# Percolation thickness from interrupted coalescence: Ag on SiO₂

## Problem

Silver is deposited on SiO₂ at $T$ = 300 K and at a rate $v$ = 0.1 nm/s. The nominal thickness $h=vt$ is the volume deposited per unit substrate area after time $t$. The film is represented by the model below. All its parameters are assumed, so the results are the model's.

1. Islands are hemispheres with a contact angle of 90° and a freely moving contact line. The surface energy is isotropic, $\gamma$ = 1.2 J/m², and the atomic volume is $\Omega$ = 0.017 nm³. Every deposited atom joins an island.
2. Shape relaxation is treated separately from growth. It proceeds by diffusion on the metal surface, with no flux across the contact line. The surface holds $\nu$ = 15 atoms per nm², with diffusivity $D_s=D_0e^{-E/k_BT}$, where $D_0$ = 0.01 cm²/s and $E$ = 0.55 eV.
3. Islands nucleate at a density $N_0$ = 0.01 nm⁻², independent of $v$ and $T$. They grow without contact until they cover a fraction $\theta_0$ = 0.5 of the substrate. While mergers run to completion, the coverage stays at $\theta_0$ and the population is described by a single radius $R$.
4. The coalescence time is the decay time of the slowest shape mode of a merged pair. Once it exceeds the mean time between the contacts of one island, merging stops. The centres then stay fixed and the islands grow as hemispheres, with overlaps ignored in counting volume and area.
5. The film percolates, forming a connected metal path, at an assumed coverage $\theta_p$ = 0.8.

Find (a) the Mullins coefficient $B$, (b) the radius and thickness at which coalescence is interrupted, (c) the percolation thickness, (d) the change of rate or of temperature that halves it, and (e) the rate up to which the resulting law holds.

## Solution

### (a) The Mullins coefficient

**What $B$ contains.** Let $\kappa$ be the sum of the principal curvatures, positive on a convex surface. By the Gibbs–Thomson relation, the chemical potential of a surface atom exceeds its flat-surface value by $\gamma\Omega\kappa$. The Nernst–Einstein relation gives the number of atoms crossing unit length per unit time,

$$\mathbf J=-\frac{D_s\nu}{k_BT}\,\gamma\Omega\,\nabla_s\kappa ,$$

where $\nabla_s$ is the gradient along the surface. Each arriving atom adds a volume $\Omega$, so the surface advances along its outward normal at the speed

$$u=-\Omega\,\nabla_s\cdot\mathbf J=B\,\nabla_s^2\kappa ,\qquad B=\frac{D_s\gamma\Omega^2\nu}{k_BT}. \tag{1}$$

**Its value and unit.** With $k_BT$ = 0.02585 eV, the diffusivity is $D_s$ = 576 nm²/s. Then

$B$ = (576 nm²/s)(7.49 eV/nm²)(0.017 nm³)²(15 nm⁻²)/(0.02585 eV) = **723 nm⁴/s**.

### (b) The crossover

**Where the fourth power comes from.** Enlarge a shape by a factor $s$. Its curvature falls by $s$ and $\nabla_s^2$ supplies a further $s^{-2}$, so $u$ falls by $s^3$. The surface has $s$ times as far to move. Every relaxation time therefore grows by $s^4$ and is a multiple of $R^4/B$.

**Which multiple.** Perturb a sphere of radius $a$ to $r=a+\epsilon Y_l$, where $Y_l$ is a spherical harmonic of degree $l$. To first order in $\epsilon$,

$$\kappa=\frac2a+\frac{(l-1)(l+2)}{a^2}\,\epsilon Y_l ,\qquad \nabla_s^2Y_l=-\frac{l(l+1)}{a^2}Y_l .$$

Equation (1) becomes

$$\frac{d\epsilon}{dt}=-(l-1)\,l\,(l+1)(l+2)\,\frac{B}{a^4}\,\epsilon .$$

Modes that are even under reflection in the substrate plane keep the 90° angle and carry no flux across the contact line, so they are the modes of the hemisphere. Degree 0 changes the volume and is excluded; degree 1 is a translation. The slowest decay belongs to $l=2$, which includes elongation along the line joining the two original centres. Its rate is $24B/a^4$.

Two hemispheres of radius $R$ merge into one with $a=2^{1/3}R$. The coalescence time is thus

$$\tau_{\rm coal}=\frac{2^{4/3}}{24}\,\frac{R^4}{B}. \tag{2}$$

**How the coverage can stay constant.** A completed merger replaces a footprint $2\pi R^2$ by $2^{2/3}\pi R^2$, a fraction 0.794 of it. Mergers thus reopen substrate while deposition covers it, and premise 3 sets the two in balance. For $N$ islands per unit area, the coverage and the volume balance read

$$\theta=\pi R^2N,\qquad h=\tfrac23\pi R^3N=\tfrac23\,\theta R . \tag{3}$$

At $\theta=\theta_0$ this gives $R=3vt/(2\theta_0)$ and $N\propto t^{-2}$.

**Why the time between contacts is a multiple of $R/v$.** From $N\propto t^{-2}$ follows $dN/dt=-2N/t$. Each contact removes one island, so there are $2N/t$ contacts per unit area and time. Each contact involves two islands, so a given island meets a neighbour at the rate $4/t$. With $t=2\theta_0R/(3v)$, the mean time between its contacts is

$$\tau_{\rm con}=\frac t4=\frac{\theta_0}{6}\,\frac Rv . \tag{4}$$

**Why the two times cross once.** The ratio of (2) to (4) increases monotonically with radius:

$$\frac{\tau_{\rm coal}}{\tau_{\rm con}}=\left(\frac{R}{R_c}\right)^3,\qquad R_c=\left(2^{2/3}\theta_0\right)^{1/3}\ell ,\qquad \ell=\left(\frac Bv\right)^{1/3}. \tag{5}$$

An island smaller than $R_c$ relaxes before its next contact. A larger one is still elongated when that contact comes. Equating the bare times $R^4/B$ and $R/v$ gives $R=\ell$, the same law without its prefactor.

**The numbers.** The quotient $B/v$ = (723 nm⁴/s)/(0.1 nm/s) = 7230 nm³ is a volume, and its cube root is $\ell$ = 19.3 nm. Equations (5) and (3) give

- $R_c$ = 0.926 × 19.3 nm = **17.9 nm**,
- $h_c=\tfrac23\theta_0R_c$ = **5.97 nm**, reached after 59.7 s,
- $N_c=\theta_0/(\pi R_c^2)$ = 4.96 × 10⁻⁴ nm⁻².

At this radius (2) gives 14.9 s, a quarter of the elapsed time, as (4) requires.

### (c) The percolation thickness

**Interruption is not yet percolation.** At $h_c$ the coverage is still $\theta_0$, below $\theta_p$. From here on mergers no longer reopen substrate and $N$ stays at $N_c$. Eliminating $R$ from (3) gives

$$h=\frac{2\,\theta^{3/2}}{3\sqrt{\pi N_c}}, \tag{6}$$

so the coverage rises as $h^{2/3}$. Setting $\theta=\theta_p$ yields the interrupted-coalescence law,

$$h_p=h_c\left(\frac{\theta_p}{\theta_0}\right)^{3/2}=\frac{2^{11/9}}{3}\,\frac{\theta_p^{3/2}}{\theta_0^{1/6}}\left(\frac Bv\right)^{1/3}. \tag{7}$$

Hence $h_p$ = 0.625 × 19.3 nm = **12.1 nm**, reached after 121 s.

**Why $h_p$ inherits the exponent of $R_c$.** The frozen stage contains one length, the spacing $N_c^{-1/2}$, which is proportional to $R_c$. The two coverages therefore enter the prefactor and leave the exponent 1/3 unchanged. The definition of coalescence acts in the same way: requiring $m$ decay times instead of one multiplies $R_c$ and $h_p$ by $m^{-1/3}$. For $m=3$ the percolation thickness would be 8.38 nm.

### (d) Halving the percolation thickness

**By rate.** Equation (7) requires $B/v$ to fall by a factor of 8. At fixed temperature the rate must rise to **0.800 nm/s**. Contacts then come sooner, and the islands freeze at half the radius and four times the density.

**By temperature.** At fixed rate, (1) gives $h_p\propto(e^{-E/k_BT}/T)^{1/3}$. The local Arrhenius slope is

$$-\frac{d\ln h_p}{d(1/k_BT)}=\frac{E-k_BT}{3},$$

which is 0.175 eV at the given temperature. The slope is positive, so cooling lowers $h_p$. The new temperature $T'$ satisfies

$$\frac{T}{T'}\exp\left[-\frac{E}{k_B}\left(\frac1{T'}-\frac1T\right)\right]=\frac18 ,$$

whose root below $T$ is $T'$ = **272 K**.

### (e) The range of the law

**Why the nucleation density has dropped out.** Contacts begin at the radius $R_0=\sqrt{\theta_0/(\pi N_0)}$ = 3.99 nm. If $R_c>R_0$, mergers reduce the density from $N_0$ to $N_c$, and $N_c$ is fixed by (5) whatever the starting value. At the given temperature this condition reads

$$v<v^*=\frac{2^{2/3}\theta_0B}{R_0^3},$$

with $v^*$ = **9.04 nm/s**. The original deposition satisfies $R_c>R_0$. So do both cases of (d), for which $R_c$ = 8.95 nm.

**Beyond that rate.** For $v\ge v^*$ the first contacts are already interrupted and the density freezes at $N_0$. Equation (6), with $N_0$ in place of $N_c$, then gives $h_p$ = 2.69 nm, independent of $v$ and equal to the value of (7) at $v^*$. Under premises 1 to 5, the percolation thickness falls as $v^{-1/3}$ up to $v^*$ and is constant above it.

The deposition rate $v$ is varied along a logarithmic axis to show $h_p$ at $T$ = 300 K and at $T'$ = 272 K, with all other parameters fixed. Both curves fall to the same floor of 2.69 nm, which the warmer film reaches at 9.04 nm/s and the cooler one already at 1.13 nm/s. The horizontal line at 6.04 nm marks the two ways of halving the thickness in (d): it meets the warmer curve at 0.800 nm/s and the cooler one at the original 0.1 nm/s.

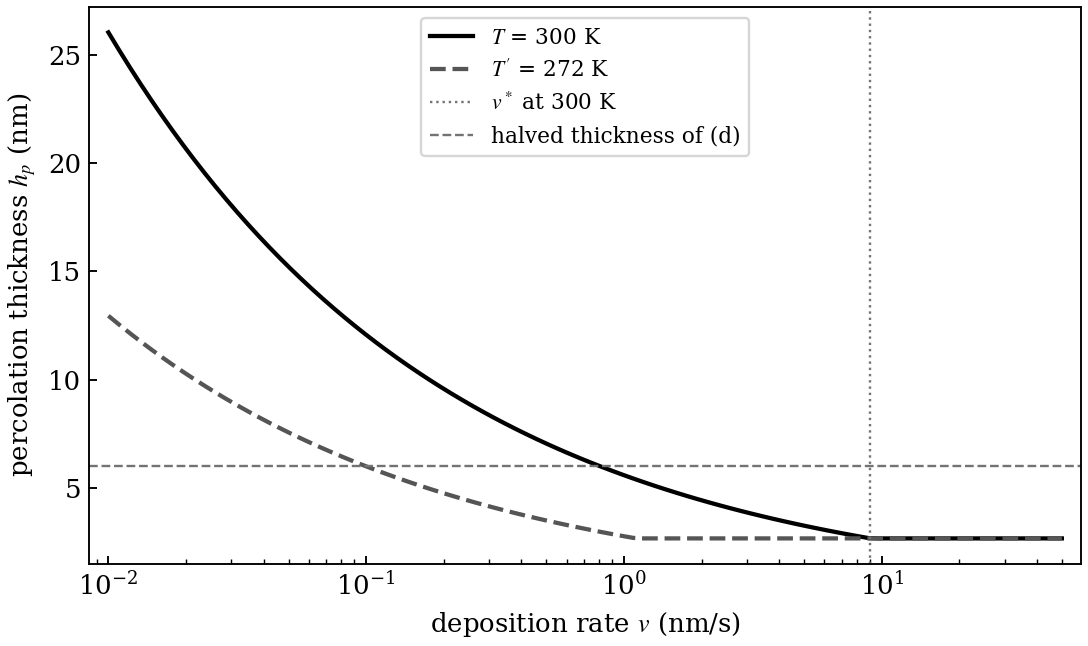

